\section*{Emission and diffusion in series over a contact barrier}

An electron that leaves an n-type semiconductor for a metal passes two stages. It moves by drift and diffusion up the barrier, and it then crosses the top into the metal. The steady current is the same in both stages. Equating the two expressions for it gives the Crowell--Sze emission-diffusion formula.

\subsection*{Conventions and premises}

The barrier top is the plane $x=0$. The metal lies on the side $x<0$ and the semiconductor on the side $x>0$. Energies are measured from the Fermi level of the metal, and $q>0$ is the elementary charge. The conduction-band edge is $E_c(x)$, with $E_c(0)=q\phi_B$ and $E_c(x)\le q\phi_B$ for $x>0$. A forward voltage $V>0$ makes the metal positive with respect to the semiconductor, which raises electron energies in the semiconductor bulk by $qV$. The current density $J$ is counted positive in the forward direction. Electrons then flow toward the metal, and their particle flux in that direction is $F=J/q$.

The premises are:
\begin{enumerate}
\item The state is steady, electrons alone carry the current, and there is no generation or recombination in the barrier.
\item The electrons are nondegenerate and have the lattice temperature $T$. The mobility $\mu$ and the diffusion coefficient $D$ obey the Einstein relation $D=\mu kT/q$, and both are independent of position and field.
\item At the plane $x=W$, where the barrier region meets the neutral bulk, the electron density equals the density $N_d$ of ionised donors. The voltage $V$ excludes any drop beyond $W$.
\item Every electron that reaches the top from either side crosses it. There is no reflection at the top and no tunnelling below it.
\item The electrons crossing from the semiconductor have the velocities of the outgoing half of a Maxwell distribution with density $n(0)$. The metal stays in equilibrium, so the flux it sends over the top does not depend on $V$.
\end{enumerate}

\subsection*{Step 1: drift and diffusion below the top}

The force on an electron is $-dE_c/dx$, so its drift velocity along $+x$ is $-(\mu/q)\,dE_c/dx=-(D/kT)\,dE_c/dx$. The diffusion flux along $+x$ is $-D\,dn/dx$. Adding the two fluxes and reversing the sign gives the flux toward the metal:
\begin{equation}
F=D\left(\frac{dn}{dx}+\frac{n}{kT}\frac{dE_c}{dx}\right).
\label{eq:dd}
\end{equation}
By the product rule, the bracket is a single derivative multiplied by an exponential:
\begin{equation}
F=D\,e^{-E_c/kT}\,\frac{d}{dx}\left(n\,e^{E_c/kT}\right).
\label{eq:factor}
\end{equation}
Let $N_c$ be the effective density of states of the conduction band, and define
\begin{equation}
u(x)=\frac{n(x)}{N_c}\,e^{E_c(x)/kT}.
\label{eq:u}
\end{equation}
For nondegenerate electrons $n=N_c\exp[-(E_c-E_{Fn})/kT]$, where $E_{Fn}$ is the electron quasi-Fermi level. Hence $u=\exp(E_{Fn}/kT)$. Equation \eqref{eq:factor} becomes
\begin{equation}
\frac{du}{dx}=\frac{F}{N_cD}\,e^{E_c(x)/kT}.
\label{eq:du}
\end{equation}

Premise 1 makes $F$ independent of $x$. Integration from the top to $W$ therefore gives
\begin{equation}
u(W)-u(0)=\frac{F}{N_c}\int_0^W e^{E_c(x)/kT}\,\frac{dx}{D}.
\label{eq:int}
\end{equation}
The value at $W$ follows from premise 3. The bulk quasi-Fermi level lies $qV$ above the metal Fermi level, so $u(W)=e^{qV/kT}$.

The integrand is largest where the band is highest. Taking the factor $e^{q\phi_B/kT}$ out of the integral defines the diffusion velocity $v_D$:
\begin{equation}
\frac{1}{v_D}=\int_0^W \exp\left[\frac{E_c(x)-q\phi_B}{kT}\right]\frac{dx}{D}.
\label{eq:vD}
\end{equation}
With the equilibrium density at the top,
\begin{equation}
n_0=N_c\,e^{-q\phi_B/kT},
\label{eq:n0}
\end{equation}
equation \eqref{eq:int} takes the form
\begin{equation}
F=n_0v_D\left[e^{qV/kT}-u(0)\right].
\label{eq:diffusion}
\end{equation}
This is the transport law of the first stage. It contains the unknown $u(0)$, which the second stage determines.

\subsection*{Step 2: emission across the top}

Take $g$ equivalent spherical valleys, each with effective mass $m$. The Maxwell distribution of the velocity component $v$ toward the metal has the weight $\sqrt{m/2\pi kT}\,e^{-mv^2/2kT}$. Electrons with $v>0$ cross the top. Their flux per unit density is the recombination velocity
\begin{equation}
v_R=\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
=\sqrt{\frac{kT}{2\pi m}}.
\label{eq:vR}
\end{equation}
The flux from the semiconductor is thus $v_Rn(0)$. At $V=0$ the net flux vanishes and $n(0)=n_0$, so the metal sends back the flux $v_Rn_0$. By premise 5 this return flux keeps its value under bias. Equation \eqref{eq:u} at $x=0$ gives $n(0)=n_0u(0)$, and the net flux is
\begin{equation}
F=v_R\left[n(0)-n_0\right]=n_0v_R\left[u(0)-1\right].
\label{eq:emission}
\end{equation}

\subsection*{Step 3: matching}

Divide \eqref{eq:diffusion} by $n_0v_D$ and \eqref{eq:emission} by $n_0v_R$, then add the results. The unknown $u(0)$ cancels:
\begin{equation}
\frac{F}{n_0}\left(\frac1{v_D}+\frac1{v_R}\right)=e^{qV/kT}-1.
\label{eq:series}
\end{equation}
Solving for $F$ and multiplying by $q$ gives the emission-diffusion formula:
\begin{equation}
J=qN_c\,\frac{v_Rv_D}{v_R+v_D}\,e^{-q\phi_B/kT}
\left(e^{qV/kT}-1\right).
\label{eq:CS}
\end{equation}
The velocity $v_D$ depends on $V$ through the band profile in \eqref{eq:vD}, so the prefactor of the bracket is in general a function of bias.

The matching also fixes the quasi-Fermi level at the top. Inserting the flux into \eqref{eq:emission} yields
\begin{equation}
u(0)=e^{E_{Fn}(0)/kT}=\frac{v_R+v_De^{qV/kT}}{v_R+v_D}.
\label{eq:u0}
\end{equation}

\subsection*{The two limits}

Define the effective velocity $v_{\rm eff}=v_Rv_D/(v_R+v_D)$. It is smaller than either of the two velocities.

For $v_R/v_D\to0$ at fixed $v_R$ and $V$, $v_{\rm eff}\to v_R$ and $u(0)\to e^{qV/kT}$. The quasi-Fermi level is then flat up to the top, and emission limits the current. With
\begin{equation}
N_c=2g\left(\frac{2\pi mkT}{h^2}\right)^{3/2},
\label{eq:Nc}
\end{equation}
the prefactor in this limit is
\begin{equation}
qN_cv_R=\frac{4\pi g\,q\,m\,k^2}{h^3}\,T^2,
\label{eq:richardson}
\end{equation}
which is the Richardson form for the $g$ spherical valleys.

For $v_D/v_R\to0$ at fixed $v_D$ and $V$, $v_{\rm eff}\to v_D$ and $u(0)\to1$. The density at the top is then pinned to its equilibrium value, and diffusion limits the current.

\subsection*{Contact resistivity at zero bias}

The specific contact resistivity is $\rho_c=(dJ/dV)^{-1}$ at $V=0$. Let $v_{\rm eff}$ be differentiable there. In the derivative of \eqref{eq:CS}, the term with $dv_{\rm eff}/dV$ is multiplied by $e^{qV/kT}-1$, which vanishes at $V=0$. What remains is
\begin{equation}
\rho_c=\frac{kT}{q^2n_0}\left(\frac1{v_R}+\frac1{v_D}\right)_{V=0}.
\label{eq:rhoc}
\end{equation}
The two stages contribute additively, as resistors in series do. A higher mobility reduces the second term and leaves the first unchanged.

\subsection*{Step 4: diffusion velocity for uniform doping}

To evaluate \eqref{eq:vD}, assume uniform doping and full depletion for the band profile. The charge density entering Poisson's equation is $qN_d$ for $0<x<W$ and zero beyond. Image-force lowering is left out, so the top lies at the metal interface. With the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation reads $d^2E_c/dx^2=q^2N_d/\varepsilon$. The field vanishes at $W$, and two integrations give
\begin{equation}
E_c(x)=E_c(W)+\frac{q^2N_d}{2\varepsilon}(W-x)^2.
\label{eq:band}
\end{equation}
Since $n(W)=N_d$ and $E_{Fn}(W)=qV$, the bulk band edge is $E_c(W)=qV+kT\ln(N_c/N_d)$. The band bending $\psi$, expressed as a voltage, is therefore
\begin{equation}
\psi=\phi_B-\frac{kT}{q}\ln\frac{N_c}{N_d}-V .
\label{eq:psi}
\end{equation}
For $\psi>0$, setting $x=0$ in \eqref{eq:band} gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon\psi}{qN_d}} .
\label{eq:W}
\end{equation}

Let $b=q\psi/kT$ and $s=1-x/W$. The exponent in \eqref{eq:vD} becomes $-b(1-s^2)$. The further substitution $t=\sqrt b\,s$ leads to
\begin{equation}
\frac1{v_D}=\frac WD\int_0^1e^{-b(1-s^2)}\,ds
=\frac{W}{D\sqrt b}\,\mathrm{Daw}(\sqrt b),
\label{eq:vDdaw}
\end{equation}
where $\mathrm{Daw}(y)=e^{-y^2}\int_0^y e^{t^2}dt$ is Dawson's integral.

The limit of strong band bending has a direct meaning. Put $z=2b(1-s)$ in the integral over $s$:
\begin{equation}
\int_0^1e^{-b(1-s^2)}\,ds=\frac1{2b}\int_0^{2b}
e^{-z+z^2/4b}\,dz .
\label{eq:asym}
\end{equation}
On the range of integration $z^2/4b\le z/2$, so the integrand is bounded by $e^{-z/2}$. By dominated convergence, the integral on the right tends to $\int_0^\infty e^{-z}dz=1$ as $b\to\infty$. The leading form of the diffusion velocity is then
\begin{equation}
v_D\simeq\frac{2bD}{W}=\mu\,\frac{2\psi}{W}=\mu\mathcal E_m,
\qquad \mathcal E_m=\frac{qN_dW}{\varepsilon}=\frac{2\psi}{W},
\label{eq:drift}
\end{equation}
where $\mathcal E_m$ is the magnitude of the field at the top. In this limit $v_D$ is the product of mobility and top field. By \eqref{eq:W}, it grows as $\sqrt{N_d}$ at fixed $\psi$, $\mu$ and $\varepsilon$. Under these conditions, higher doping moves the contact toward the emission limit.

\subsection*{Numerical illustration: lightly doped n-type germanium}

Consider a metal contact to n-type Ge with $N_d=$ 10¹⁴ cm$^{-3}$ at 200 K, under a forward voltage of 0.1 V. The static dielectric constant is $\varepsilon_r=$ 16.2, a compiled value for 300 K (Ioffe Institute), which the model also uses at 200 K. The other parameters are assumed: a barrier $\phi_B=$ 0.55 V, a mobility $\mu=$ 8000 cm$^2$/(V\,s), and $g=$ 4 equivalent spherical valleys, each with mass $m=$ 0.2 free-electron masses. The donors are assumed fully ionised. The results belong to this model.

\paragraph{Emission.} Equation \eqref{eq:Nc} gives $N_c=$ 4.89 × 10¹⁸ cm$^{-3}$. The doping is less than a thousandth of this density, consistent with nondegenerate statistics in the bulk. Equation \eqref{eq:vR} gives $v_R=$ 4.91 × 10⁶ cm/s.

\paragraph{Diffusion.} The Einstein relation gives $D=$ 138 cm$^2$/s. From \eqref{eq:psi} and \eqref{eq:W}, the band bending is $\psi=$ 0.264 V and the depletion width is $W=$ 2170 nm. The reduced band bending is $b=$ 15.3, and \eqref{eq:vDdaw} yields $v_D=$ 1.87 × 10⁷ cm/s. The leading form \eqref{eq:drift} would give 1.94 × 10⁷ cm/s.

\paragraph{Current.} The two velocities combine to $v_{\rm eff}=$ 3.89 × 10⁶ cm/s. With $n_0=$ 6.76 × 10⁴ cm$^{-3}$ from \eqref{eq:n0}, the emission-diffusion formula \eqref{eq:CS} gives
\begin{center}
$J=$ 1.39 × 10⁻⁵ A/cm$^2$.
\end{center}

Here $v_R<v_D$, so emission supplies the larger term in $1/v_R+1/v_D$. Its share is 79.2\,\%. Setting $v_{\rm eff}=v_R$ would raise the calculated current by the factor $1+v_R/v_D=$ 1.26. Equation \eqref{eq:u0} shows where the quasi-Fermi level changes: of the total separation $qV$, 4.00 meV falls within the barrier region and 96.0 meV at its top.

Doping $N_d$ is varied in the figure, which shows $v_D$, $v_R$ and $v_{\rm eff}$ at 200 K and a forward voltage of 0.1 V, with $\phi_B=$ 0.55 V, $\mu=$ 8000 cm$^2$/(V\,s) and the other parameters of the example held fixed. At low doping $v_{\rm eff}$ follows $v_D$, so diffusion limits the current. As the doping rises, $v_D$ crosses $v_R$, and $v_{\rm eff}$ levels off toward the emission limit $v_R$.

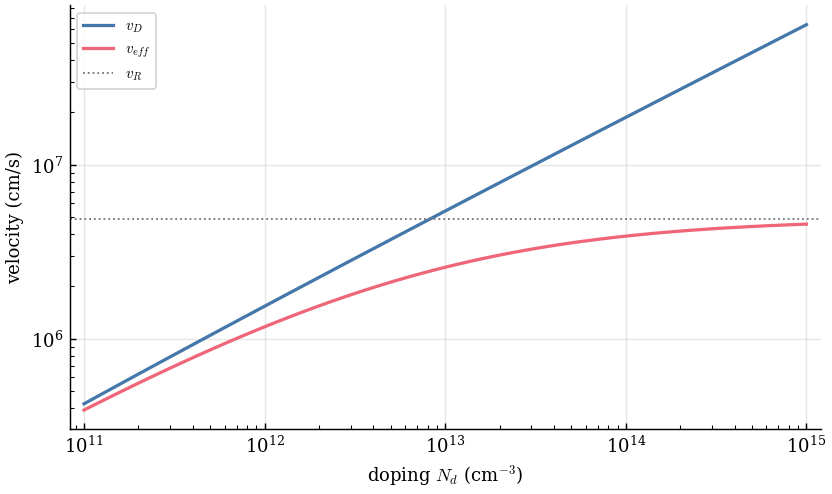

